# Ge-assisted hydrogen desorption from Si(100): a wrong attempt, mended

**My first attempt below is wrong:** it uses the rapid-exchange formula although hopping is slower than desorption.

## Model

I take Si(100) at 750 K with surface Ge fraction $y$ = 0.1. My sites are Si–Si and Ge–Ge dimers, well mixed, with one population for each kind. Hydrogen binds and hops in pairs and leaves as H₂ in a first-order step, without readsorption. Coverage is low, so hops are unblocked. A pair binds more weakly on Ge by $\Delta$, site entropies are equal, and $z=e^{-\Delta/k_BT}$.

I assume $\Delta$ = 0.3 eV, desorption constants $k_{Si}$ = 0.01 s⁻¹ and $k_{Ge}$ = 100 s⁻¹, and a hopping constant $w$ = 5 s⁻¹. All results belong to this model.

Obeying detailed balance, pairs hop from Si to Ge with rate constant $u=wyz$ = 0.00482 s⁻¹ and back with $v=w(1-y)$ = 4.50 s⁻¹. The populations are $a$ on Si and $b$ on Ge, with $N=a+b$. Initially $N=1$ and $b/a=u/v$.

## The wrong attempt

I hold the populations at their equilibrium ratio throughout:

$$\frac ba=\frac uv=\frac{yz}{1-y}.\tag{1}$$

Then $-\dot N=k_{Si}a+k_{Ge}b=k_{\rm eff}N$, with

$$k_{\rm eff}=\frac{yzk_{Ge}+(1-y)k_{Si}}{yz+1-y}.\tag{2}$$

**Wrong answer:** the hydrogen decays at 0.117 s⁻¹, with half-life $\ln2/k_{\rm eff}$ = 5.92 s.

## The symptom

A pair leaves Si by desorbing or hopping. Returning pairs add to $a$, so

$$a(t)\ge a(0)\,e^{-(k_{Si}+u)t}.$$

At my claimed half-life, at least 91.5 percent of the initial hydrogen must still sit on Si. Half cannot have gone.

## The faulty line

Equation (1) balances the hops and omits the drain $k_{Ge}b$. Here $k_{Ge}/v$ = 22.2: a pair arriving on Ge is more likely to desorb than to return.

## The mended derivation

I keep both processes:

$$\dot a=-(k_{Si}+u)a+vb,\qquad \dot b=ua-(k_{Ge}+v)b.$$

Solutions proportional to $e^{-\lambda t}$ require $(k_{Si}+u-\lambda)(k_{Ge}+v-\lambda)=uv$, so

$$\lambda_\pm=\tfrac12\left[k_{Si}+k_{Ge}+u+v\pm\sqrt{(k_{Ge}+v-k_{Si}-u)^2+4uv}\right].$$

The initial conditions give $\dot N(0)=-k_{\rm eff}$, hence

$$N=Ae^{-\lambda_-t}+(1-A)e^{-\lambda_+t},\qquad A=\frac{\lambda_+-k_{\rm eff}}{\lambda_+-\lambda_-}.$$

The transient decays in $1/\lambda_+$ = 9.57 ms. The slow mode carries weight $A$ = 0.9990, and its population ratio is

$$\frac ba=\frac{u}{k_{Ge}+v-\lambda_-},$$

which is 0.0431 times the value in (1).

Since $\lambda_-$ is a population-weighted mean of $k_{Si}$ and $k_{Ge}$, it lies between them, and $v\gg k_{Ge}>k_{Si}$ suffices to restore (1). Indeed, as $w\to\infty$,

$$\lambda_-\to\frac{vk_{Si}+uk_{Ge}}{u+v}=k_{\rm eff}.$$

## Size of the error

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Long-time decay constant (s⁻¹) | 0.117 | 0.0146 |
| Decay constant divided by $k_{Si}$ | 11.7 | 1.46 |
| Time to reach $N=1/2$ (s) | 5.92 | 47.4 |

Equation (2) gives the initial slope correctly, but it overestimates the long-time decay constant by a factor of 8.0.

The long-time decay constant $\lambda_-$ is plotted against the hopping constant $w$, with $T$ = 750 K, $y$ = 0.1, and $\Delta$, $k_{Si}$ and $k_{Ge}$ held at their assumed values. It rises from $k_{Si}$ at slow hopping and approaches my first answer $k_{\rm eff}$ only well beyond $w$ = 111 s⁻¹, where $v=k_{Ge}$. My assumed $w$ = 5 s⁻¹ lies far on the slow side, where Equation (2) fails.

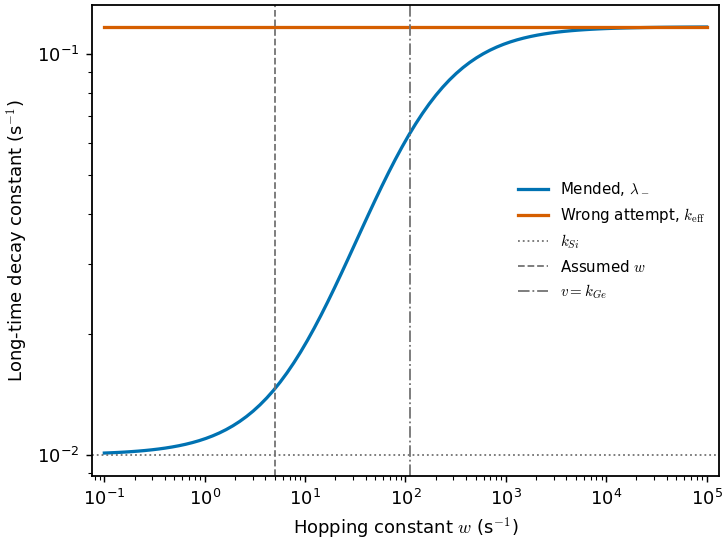

